# Response of the plasmon mean free path

## Question

An electron of energy $E=$ 3000 eV crosses beryllium, modelled as a homogeneous electron gas with an assumed plasmon energy $E_p=\hbar\omega_p=$ 19 eV. The plasmons are undamped and dispersionless up to an assumed cutoff wavevector $q_c=$ 12 nm⁻¹. The model contains no other losses, and all results are the model's.

Predict, then calculate, how the inelastic mean free path $\lambda$ responds to doubling

- **(a)** $E$;
- **(b)** $q_c$;
- **(c)** $E_p$ at fixed $q_c$;
- **(d)** the electron density $n$, with $q_c$ taken proportional to $\omega_p/v_F$, where $v_F$ is the Fermi speed.

## Solution

**Starting law.** Take nonrelativistic kinematics, $E=mv^2/2=\hbar^2k^2/2m$, with $E\gg E_p$. In the first Born approximation, with Bohr radius $a_0$ and dielectric function $\varepsilon$,

$$\frac1\lambda=\frac{1}{\pi a_0E}\int d(\hbar\omega)\int\frac{dq}{q}\,\mathrm{Im}\frac{-1}{\varepsilon(q,\omega)}.$$

For $q<q_c$ the f-sum rule fixes the weight of the single pole: $\mathrm{Im}(-1/\varepsilon)=(\pi/2)\,\omega_p\,\delta(\omega-\omega_p)$. Energy and momentum conservation confine $q$ between $q_\pm=k\left(1\pm\sqrt{1-E_p/E}\right)$, and $q_-=\omega_p/v$ to leading order in $E_p/E$. For $q_-<q_c<q_+$, integration gives

$$\frac1\lambda=\frac{E_p}{2a_0E}\,L,\qquad L=\ln\frac{q_cv}{\omega_p}.$$

Here $\omega_p/v=$ 0.889 nm⁻¹, so $L=$ 2.60 and $\lambda=$ 6.42 nm.

**Reasoning.** Write $\lambda=A/L$ with $A=2a_0E/E_p$. If a parameter $X$ enters as $A\propto X^s$ and $q_cv/\omega_p\propto X^t$, the sensitivity is

$$S=\frac{d\ln\lambda}{d\ln X}=s-\frac tL .$$

Since $L>1$, the signs follow without further numbers.

**(a)** The prefactor grows as $E$, while the lower limit $\omega_p/v$ falls and widens the range of accessible wavevectors. Thus $S=1-1/(2L)$: the path lengthens, but less than proportionally. Explicitly,

$$\lambda=\frac{4a_0E}{E_p\ln(E/E_*)},\qquad E_*=\frac{m\omega_p^2}{2q_c^2},$$

which is an $E/\ln E$ law with $E_*=$ 16.4 eV.

**(b)** A higher cutoff admits more plasmon modes and leaves $A$ unchanged. Thus $S=-1/L$: the path shortens through the logarithm.

**(c)** The pole's weight grows as $E_p$, but the lower limit rises and narrows the range. Thus $S=-1+1/L$: the weight wins and the path shortens.

**(d)** In the electron gas $\omega_p\propto n^{1/2}$ and $v_F\propto n^{1/3}$. Hence $A\propto n^{-1/2}$ and $q_cv/\omega_p\propto v/v_F\propto n^{-1/3}$. Thus $S=-1/2+1/(3L)$: the path shortens, more slowly than $n^{-1/2}$.

**Calculation.** Holding $S$ constant predicts a factor $2^S$. Doubling $X$ actually multiplies $A$ by $2^s$ and adds $t\ln2$ to $L$, so the new path $\lambda'$ obeys

$$\frac{\lambda'}{\lambda}=\frac{2^s}{1+(t\ln2)/L}.$$

| Doubled | $s$ | $t$ | $S$ | Estimate $2^S$ | $\lambda'/\lambda$ | $\lambda'$ (nm) |
|---|---|---|---|---|---|---|
| (a) $E$ | $1$ | $1/2$ | 0.808 | 1.751 | 1.765 | 11.3 |
| (b) $q_c$ | $0$ | $1$ | −0.384 | 0.766 | 0.790 | 5.07 |
| (c) $E_p$ | $-1$ | $-1$ | −0.616 | 0.653 | 0.681 | 4.37 |
| (d) $n$ | $-1/2$ | $-1/3$ | −0.372 | 0.773 | 0.776 | 4.98 |

Each estimate lies below the calculated ratio because $e^{-x}<1/(1+x)$ for nonzero $x=(t\ln2)/L>-1$.

All four predicted signs hold. Doubling the energy lengthens the path by 77%. Doubling the cutoff, the plasmon energy or the density shortens it by 21%, 32% or 22%, respectively.

The plot below shows $\lambda$ when one parameter $X$ at a time is scaled from its starting value $X_0$, beginning at $E=$ 3000 eV, $E_p=$ 19 eV and $q_c=$ 12 nm⁻¹, with $q_c\propto\omega_p/v_F$ in case (d). The four curves cross at $\lambda=$ 6.42 nm, and their values at $X/X_0=2$ are the $\lambda'$ of the table. Only the energy lengthens the path; the plasmon energy shortens it most, while the cutoff and the density act almost alike over this range.

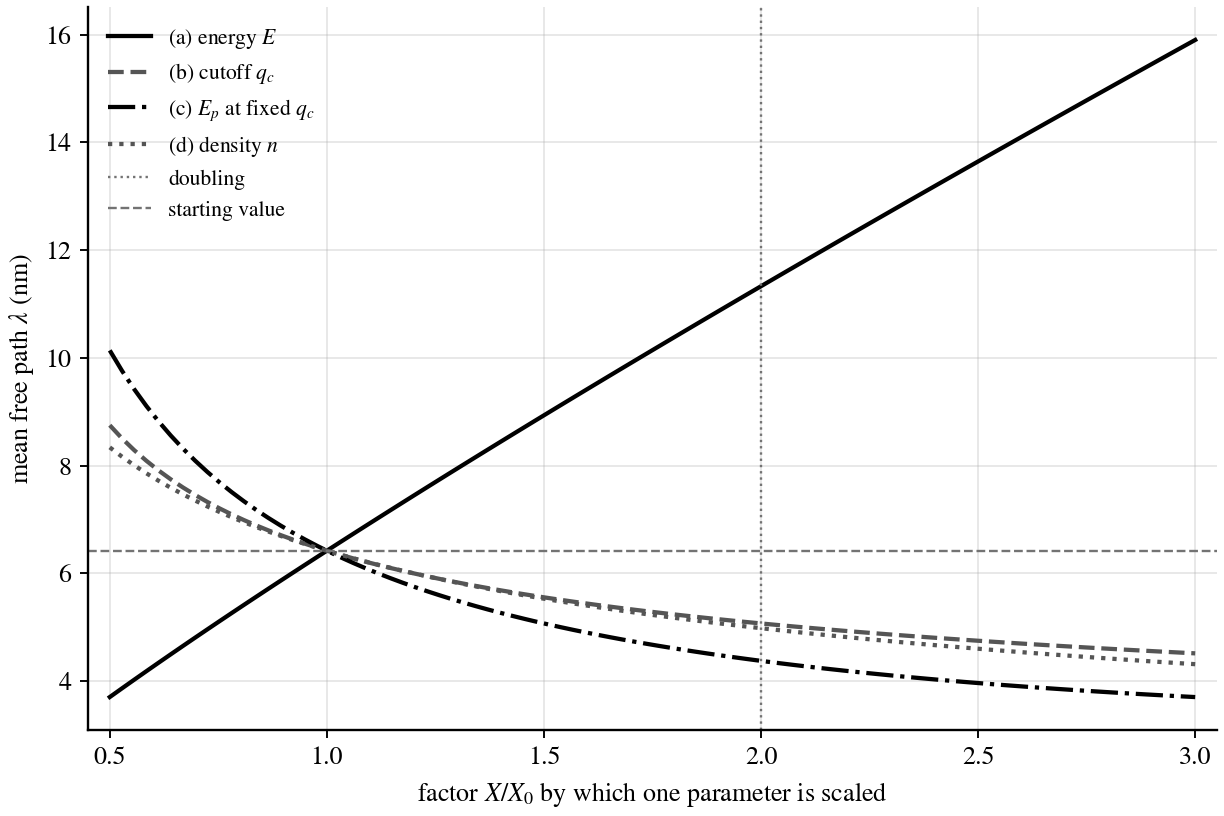

